# Gaussian fluctuations of T, V, S and P at fixed particle number

## The system and its variables

A body of $N$ particles exchanges energy and volume, but no particles, with a reservoir so large that its temperature $T$ and pressure $P$ stay constant. The body's energy $E$ and volume $V$ fluctuate. We take the stress to be hydrostatic, the volume to be a classical variable, and the energies of body and reservoir to be additive. Boltzmann's constant is $k$, heat capacities refer to the whole body, and derivatives are taken at fixed $N$.

To each momentary pair $(E,V)$ we assign the equilibrium entropy $S(E,V)$, and a temperature $T_b$ and pressure $P_b$ defined by

$$\frac{1}{T_b}=\left(\frac{\partial S}{\partial E}\right)_V,\qquad \frac{P_b}{T_b}=\left(\frac{\partial S}{\partial V}\right)_E .$$

In equilibrium $T_b=T$ and $P_b=P$. We write $\delta T=T_b-T$ and $\delta P=P_b-P$, and likewise $\delta E$, $\delta V$ and $\delta S$ for the other deviations from equilibrium. Coefficients that multiply deviations are evaluated in equilibrium. They are built from

$$C_V=T\left(\frac{\partial S}{\partial T}\right)_V,\quad C_P=T\left(\frac{\partial S}{\partial T}\right)_P,\quad b=\left(\frac{\partial P}{\partial T}\right)_V,$$

$$\kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T,\quad \kappa_S=-\frac1V\left(\frac{\partial V}{\partial P}\right)_S,\quad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P .$$

We assume that $C_V$ and $\kappa_T$ are positive and finite.

> **Predict.** How many of the four deviations $\delta T$, $\delta V$, $\delta S$, $\delta P$ can be chosen freely?

Two can, because all four are functions of $E$ and $V$. Choose $\delta T$ and $\delta V$. With the Maxwell relation $(\partial S/\partial V)_T=b$, the other two are, to first order,

$$\delta S=\frac{C_V}{T}\,\delta T+b\,\delta V,\qquad \delta P=b\,\delta T-\frac{\delta V}{V\kappa_T}. \tag{1}$$

Setting $\delta P=0$ gives $\delta V=V\kappa_T b\,\delta T$, from which we read off $\alpha$ and, through the first equation, $C_P$. Setting $\delta S=0$ gives $\delta T=-(Tb/C_V)\,\delta V$, and the second equation then yields $\kappa_S$:

$$\alpha=b\kappa_T,\qquad C_P=C_V+TV\kappa_Tb^2,\qquad \frac1{\kappa_S}=\frac1{\kappa_T}+\frac{TVb^2}{C_V}. \tag{2}$$

The last two relations combine into $\kappa_S/\kappa_T=C_V/C_P$. Solving (1) for $\delta T$ and $\delta V$ and using (2) gives

$$\delta T=\frac{T}{C_P}\,\delta S+a\,\delta P,\qquad \delta V=a\,\delta S-V\kappa_S\,\delta P,\qquad a=\frac{TV\alpha}{C_P}. \tag{3}$$

Equations (1) to (3) are thermodynamic relations with no probability in them. Each route below supplies the probabilities in its own way.

## Route 1: expand the total entropy

### The weight of a fluctuation

Body and reservoir together form an isolated system whose accessible microstates we take to be equally probable. By Boltzmann's relation between entropy and number of states, the probability density of the pair $(E,V)$ is then $w\propto\exp(\delta S_{\rm tot}/k)$, where $\delta S_{\rm tot}$ is the change of the total entropy from its equilibrium value.

> **Predict.** The body gains energy $\delta E$ and volume $\delta V$. By how much does the reservoir's entropy change?

The reservoir loses the same amounts at constant $T$ and $P$, so its entropy changes by $-(\delta E+P\,\delta V)/T$. Adding the body's change $\delta S$ gives

$$w\propto e^{-R/kT},\qquad R=\delta E-T\,\delta S+P\,\delta V. \tag{4}$$

### Expansion about equilibrium

Regard the energy as a function $E(S,V)$ and denote its partial derivatives by subscripts. In equilibrium $E_S=T$ and $E_V=-P$.

> **Predict.** At what order in $\delta S$ and $\delta V$ does the expansion of $R$ begin?

The linear part of $\delta E$ is $T\,\delta S-P\,\delta V$, which cancels the other two terms of $R$. The expansion begins at second order:

$$R=\tfrac12\left(E_{SS}\,\delta S^2+2E_{SV}\,\delta S\,\delta V+E_{VV}\,\delta V^2\right)+\dots$$

The higher terms are ordered by the size of the body. For an extensive energy, $E=N\,e(S/N,V/N)$ with a smooth function $e$, an $n$th derivative of $E$ scales as $N^{1-n}$. The quadratic term is therefore of order $kT$ when $\delta S$ and $\delta V$ are of order $N^{1/2}$. For such deviations the term of order $n$ scales as $N^{1-n/2}$, so the terms with $n\ge3$ vanish as $N\to\infty$ at fixed $T$ and $P$. We work in this limit.

The first-order changes of $T_b=E_S$ and $P_b=-E_V$ are

$$\delta T=E_{SS}\,\delta S+E_{SV}\,\delta V,\qquad -\delta P=E_{SV}\,\delta S+E_{VV}\,\delta V .$$

Multiply the first by $\delta S$ and the second by $\delta V$, and add. The sum is $2R$, so

$$w\propto\exp\left(-\frac{\delta T\,\delta S-\delta P\,\delta V}{2kT}\right). \tag{5}$$

A linear change of variables has a constant Jacobian, which the normalisation absorbs. Hence (5) serves as the density for any independent pair of deviations.

### Temperature and volume

> **Predict.** Insert (1) into (5). Does a term in $\delta T\,\delta V$ survive?

The product $\delta T\,\delta S$ contains $b\,\delta T\,\delta V$, and so does $\delta P\,\delta V$. The two cancel in the difference, leaving

$$w\propto\exp\left(-\frac{C_V\,\delta T^2}{2kT^2}-\frac{\delta V^2}{2kTV\kappa_T}\right).$$

This is a product of two Gaussians, normalisable because $C_V$ and $\kappa_T$ are positive. A density proportional to $\exp(-x^2/2\sigma^2)$ has mean zero and variance $\sigma^2$, so

$$\langle\delta T^2\rangle=\frac{kT^2}{C_V},\qquad \langle\delta V^2\rangle=kTV\kappa_T,\qquad \langle\delta T\,\delta V\rangle=0. \tag{6}$$

### Entropy and pressure

> **Predict.** Now insert (3) into (5). Which heat capacity and which compressibility appear?

The mixed terms $a\,\delta S\,\delta P$ cancel in the same way, and the remaining coefficients contain $C_P$ and $\kappa_S$:

$$w\propto\exp\left(-\frac{\delta S^2}{2kC_P}-\frac{V\kappa_S\,\delta P^2}{2kT}\right).$$

Reading off the variances gives

$$\langle\delta S^2\rangle=kC_P,\qquad \langle\delta P^2\rangle=\frac{kT}{V\kappa_S},\qquad \langle\delta S\,\delta P\rangle=0. \tag{7}$$

### The cross terms

> **Predict.** Four covariances remain. Which of them are free of material coefficients?

Multiply each equation of (1) by $\delta T$ or by $\delta V$ and average. Since $\langle\delta T\,\delta V\rangle=0$, one term survives in each product:

$$\begin{aligned}
\langle\delta S\,\delta T\rangle&=\frac{C_V}{T}\langle\delta T^2\rangle=kT,\\
\langle\delta P\,\delta V\rangle&=-\frac{\langle\delta V^2\rangle}{V\kappa_T}=-kT,\\
\langle\delta T\,\delta P\rangle&=b\,\langle\delta T^2\rangle=\frac{kT^2}{C_V}\left(\frac{\partial P}{\partial T}\right)_V,\\
\langle\delta S\,\delta V\rangle&=b\,\langle\delta V^2\rangle=kTV\alpha .
\end{aligned} \tag{8}$$

The material coefficients drop out for the conjugate pairs $(S,T)$ and $(P,V)$. Equations (6) to (8) give all ten second moments, and these fix the Gaussian distribution.

## Route 2: differentiate a partition function

### The ensemble

This route starts from the body's microstates and uses none of (4) to (8). At volume $V$ the body has energy levels $E_i(V)$. In the isothermal–isobaric ensemble a state $(i,V)$ has a weight proportional to $e^{-\beta H}$, where $\beta=1/kT$ and $H=E_i(V)+PV$ contains the reservoir's pressure. The partition function is

$$\Xi(\beta,P)=\int_0^\infty\frac{dV}{v_0}\sum_i e^{-\beta H},$$

with a constant volume $v_0$ that cancels from averages. In this route deviations are measured from the ensemble means.

> **Predict.** Differentiate a mean value $\langle X\rangle$ with respect to $\beta$. Both the weight and the normalisation depend on $\beta$. What do the two contributions add up to?

The weight contributes $-\langle XH\rangle$ and the normalisation contributes $+\langle X\rangle\langle H\rangle$, so the sum is minus a covariance. Differentiation with respect to $P$ brings down $-\beta V$ in place of $-H$. For a quantity $X$ that does not itself depend on the parameter being varied,

$$\left(\frac{\partial\langle X\rangle}{\partial\beta}\right)_P=-\langle\delta X\,\delta H\rangle,\qquad \left(\frac{\partial\langle X\rangle}{\partial P}\right)_\beta=-\beta\,\langle\delta X\,\delta V\rangle .$$

Put $X=H$ and $X=V$ in the first identity and $X=V$ in the second. Use $\partial/\partial\beta=-kT^2\,\partial/\partial T$, and identify the ensemble's responses $\partial\langle H\rangle/\partial T$, $\partial\langle V\rangle/\partial T$ and $\partial\langle V\rangle/\partial P$ with $C_P$, $V\alpha$ and $-V\kappa_T$. Then

$$\langle\delta H^2\rangle=kT^2C_P,\qquad \langle\delta H\,\delta V\rangle=kT^2V\alpha,\qquad \langle\delta V^2\rangle=kTV\kappa_T. \tag{9}$$

No expansion in the deviations has been made so far.

### The shape of the distribution

> **Predict.** Equation (9) gives second moments. What must be shown about the higher cumulants for the distribution to be Gaussian?

They must vanish once the variables are scaled to have finite variances. The joint cumulants of $H$ and $V$ are the derivatives at $u=v=0$ of $\ln\langle e^{uH+vV}\rangle$. The factor $e^{uH+vV}$ turns the ensemble weight into the weight at shifted parameters, so

$$\ln\langle e^{uH+vV}\rangle=\ln\Xi\left(\beta-u,\;P-\frac{v}{\beta-u}\right)-\ln\Xi(\beta,P).$$

Assume that, to leading order in $N$, $\ln\Xi$ and its derivatives are those of $N\psi(\beta,P)$, with $\psi$ analytic near the state considered. Every cumulant of $H$ and $V$ is then at most of order $N$. A cumulant of order $n$ of the scaled variables $\delta H/\sqrt N$ and $\delta V/\sqrt N$ is at most of order $N^{1-n/2}$. As $N\to\infty$ the second cumulants stay finite and the higher ones vanish, so the joint distribution becomes Gaussian.

The deviations per particle are of order $N^{-1/2}$. In the same limit, smooth functions of $E/N$ and $V/N$ may therefore be linearised, and linear combinations of jointly Gaussian variables are jointly Gaussian.

### From enthalpy to entropy and temperature

> **Predict.** Which of $\delta S$, $\delta T$ and $\delta P$ is proportional to $\delta H$?

To first order $T\,\delta S=\delta E+P\,\delta V=\delta H$. Dividing the first two results of (9) by $T^2$ and by $T$ gives

$$\langle\delta S^2\rangle=kC_P,\qquad \langle\delta S\,\delta V\rangle=kTV\alpha .$$

The first equation of (1) expresses the temperature through the two variables whose moments are now known:

$$\delta T=\frac{T}{C_V}\left(\delta S-b\,\delta V\right).$$

> **Predict.** Entropy and volume are correlated when $\alpha\ne0$. How much of that correlation is left in $\delta S-b\,\delta V$?

None is left, because $\alpha=b\kappa_T$. Multiply by $\delta V$, $\delta S$ and $\delta T$ in turn, average, and use (2):

$$\begin{aligned}
\langle\delta T\,\delta V\rangle&=\frac{T}{C_V}\,kTV\,(\alpha-b\kappa_T)=0,\\
\langle\delta T\,\delta S\rangle&=\frac{T}{C_V}\,k\,(C_P-TV\alpha b)=kT,\\
\langle\delta T^2\rangle&=\frac{T}{C_V}\left(\langle\delta T\,\delta S\rangle-b\,\langle\delta T\,\delta V\rangle\right)=\frac{kT^2}{C_V}.
\end{aligned}$$

### The pressure

> **Predict.** The relation $\delta P=b\,\delta T-\delta V/(V\kappa_T)$ contains $\kappa_T$. How can $\kappa_S$ enter the variance of the pressure?

It enters through the sum of two uncorrelated contributions, one from the temperature and one from the volume. Squaring, averaging and using the last relation of (2) gives

$$\langle\delta P^2\rangle=\frac{kT^2b^2}{C_V}+\frac{kT}{V\kappa_T}=\frac{kT}{V\kappa_S}.$$

Multiplying $\delta P$ by $\delta V$, $\delta T$ and $\delta S$ gives the remaining moments:

$$\langle\delta P\,\delta V\rangle=-kT,\qquad \langle\delta P\,\delta T\rangle=\frac{kT^2b}{C_V},\qquad \langle\delta P\,\delta S\rangle=kTb-\frac{kT\alpha}{\kappa_T}=0 .$$

All ten moments agree with (6) to (8).

## What each route assumes

**Both routes** assume equilibrium at fixed $N$, a reservoir of constant $T$ and $P$, additive energies, hydrostatic stress, a classical volume, and positive, finite $C_V$ and $\kappa_T$. Both define $\delta T$ and $\delta P$ through $S(E,V)$, so the results describe the temperature and pressure that this relation assigns to the momentary energy and volume.

**Route 1** assumes equal probabilities for the microstates of the isolated whole, and takes $e^{S(E,V)/k}$ as the body's density of states at each $(E,V)$. It needs a smooth, extensive $E(S,V)$. The limit of large $N$ enters at the start, when $R$ is cut off after second order. The Gaussian form comes first and the moments follow from it.

**Route 2** assumes the isothermal–isobaric weight and a convergent $\Xi$ that may be differentiated under the sum and integral. With the ensemble's own response coefficients, (9) then holds at any $N$. The limit of large $N$ enters afterwards, with three premises: $\ln\Xi$ is extensive and analytic, the deviations may be linearised, and the ensemble's response coefficients equal those derived from $S(E,V)$. The moments come first and the Gaussian form follows from the cumulants.

## A model copper island

Take an island of volume 0.01 µm³ at 100 mK. We model its heat capacity as that of free electrons of mass $m_e$, with an assumed density $n=N/V$ of 8 × 10²⁸ m⁻³. The Fermi energy $E_F=\tfrac12(\hbar^2/m_e)(3\pi^2n)^{2/3}$ is 6.77 eV. The Sommerfeld expansion requires $kT$ to be small compared with $E_F$ and large compared with the mean level spacing $\tfrac23E_F/N$. Here $kT/E_F$ is 1.27 × 10⁻⁶ and $kT$ is 1530 level spacings. The model's free energy is

$$F=U(V)-\tfrac12\gamma T^2,\qquad \gamma=\frac{\pi^2Nk^2}{2E_F}\propto V^{2/3},$$

where $U(V)$ is the ground-state energy of the solid. Differentiation gives $S=C_V=\gamma T$ and $b=\tfrac23C_V/V$.

For the stiffness we use the compiled room-temperature elastic constants of copper listed by Blaschke, $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa. The bulk modulus of a cubic crystal, $K=\tfrac13C_{11}+\tfrac23C_{12}$, is then 137 GPa. We assume that the model has $1/\kappa_T=K$ at the island's temperature. The numbers below belong to this model.

> **Predict.** Which is larger, the relative fluctuation of temperature or that of volume?

By (6) their squares are $k/C_V$ and $kT/KV$. With $C_V/k$ = 5020 and $KV/kT$ = 9.92 × 10¹⁴, the temperature has the larger relative fluctuation.

| Quantity | Model value |
|---|---|
| rms $\delta T$ | 1.41 mK |
| rms $\delta T/T$ | 0.0141 |
| rms $\delta V/V$ | 3.18 × 10⁻⁸ |
| rms $\delta S/k$ | 70.9 |
| rms $\delta P$ | 4350 Pa |
| $\langle\delta S\,\delta T\rangle=-\langle\delta P\,\delta V\rangle$ | 1.38 × 10⁻²⁴ J |
| $\langle\delta T\,\delta P\rangle=\tfrac23kT^2/V$ | 9.20 × 10⁻⁶ K Pa |

By (2) and (6) to (8), the correlation coefficient $r$ of temperature and pressure obeys $r^2=TV\kappa_Sb^2/C_V=1-C_V/C_P$. For the island $r$ is 1.50 × 10⁻⁶.

### Testing the Gaussian limit

> **Predict.** The island holds 8.00 × 10⁸ electrons. Is it this number or $C_V/k$ that sets the departure from a Gaussian?

Clamp the volume, so that Route 2 applies with $E$ in place of $H$ and $C_V$ in place of $C_P$. Each further cumulant follows by applying $kT^2\,\partial/\partial T$. The second is $k\gamma T^3$ and the third is $3k^2\gamma T^4$. The skewness, the third cumulant divided by the $3/2$ power of the second, is $3\sqrt{k/C_V}$ = 0.0423. The departure is thus set by $C_V/k$.

Route 1 can be checked without expanding. At fixed volume $E=U+\tfrac12\gamma T_b^2$ and $S=\gamma T_b$, so (4) gives $R=\tfrac12\gamma(T_b-T)^2$. With $\theta=T_b/T>0$ and $dE\propto\theta\,d\theta$, the density of $\theta$ is proportional to

$$\theta\,\exp\left[-\frac{C_V}{2k}(\theta-1)^2\right].$$

Numerical integration gives an energy skewness of 0.0423 and a temperature variance of 0.99980 times $kT^2/C_V$.

### Testing the classical volume

> **Predict.** Let $\delta V$ be the coordinate of a quantum oscillator of angular frequency $\omega$ and potential energy $\tfrac12\,\delta V^2/(V\kappa_T)$. When does its variance reduce to the value in (6)?

The mean potential energy is half the oscillator's mean energy $\tfrac12\hbar\omega\coth x$, where $x=\hbar\omega/2kT$. Hence

$$\langle\delta V^2\rangle=kTV\kappa_T\;x\coth x ,$$

which reduces to (6) for $\hbar\omega\ll kT$. For the island assume $\omega=\pi V^{-1/3}\sqrt{K/\rho}$, with the mass density $\rho$ given by one atom of mass 63.5 amu per electron. Then $\hbar\omega/kT$ is 4.49, and the volume variance is 2.29 times its classical value. This oscillator does not meet the classical condition, so the table's entries involving $\delta V$ or $\delta P$ rest on the premise of a classical volume. The temperature variance $kT^2/C_V$ follows for the clamped island as well, where that premise is not needed.

On cooling, the oscillator's rms $\delta V/V$ levels off at its zero-point value of 4.76 × 10⁻⁸, while the classical result (6) keeps falling as $\sqrt T$. Both are plotted against temperature with the island's $V$, $K$ and $\omega$ held fixed. The curves merge above $\hbar\omega/k$ = 449 mK, whereas the island at 100 mK lies almost on the zero-point plateau.

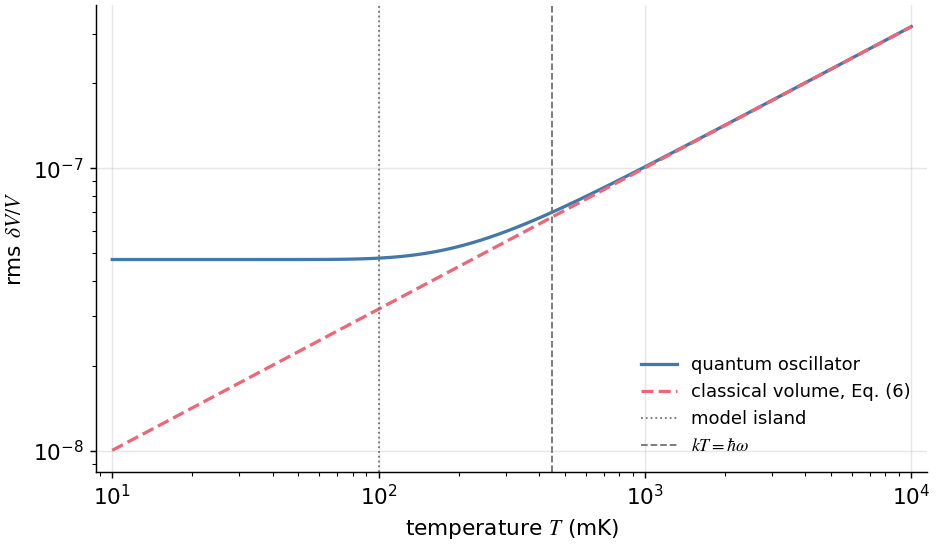

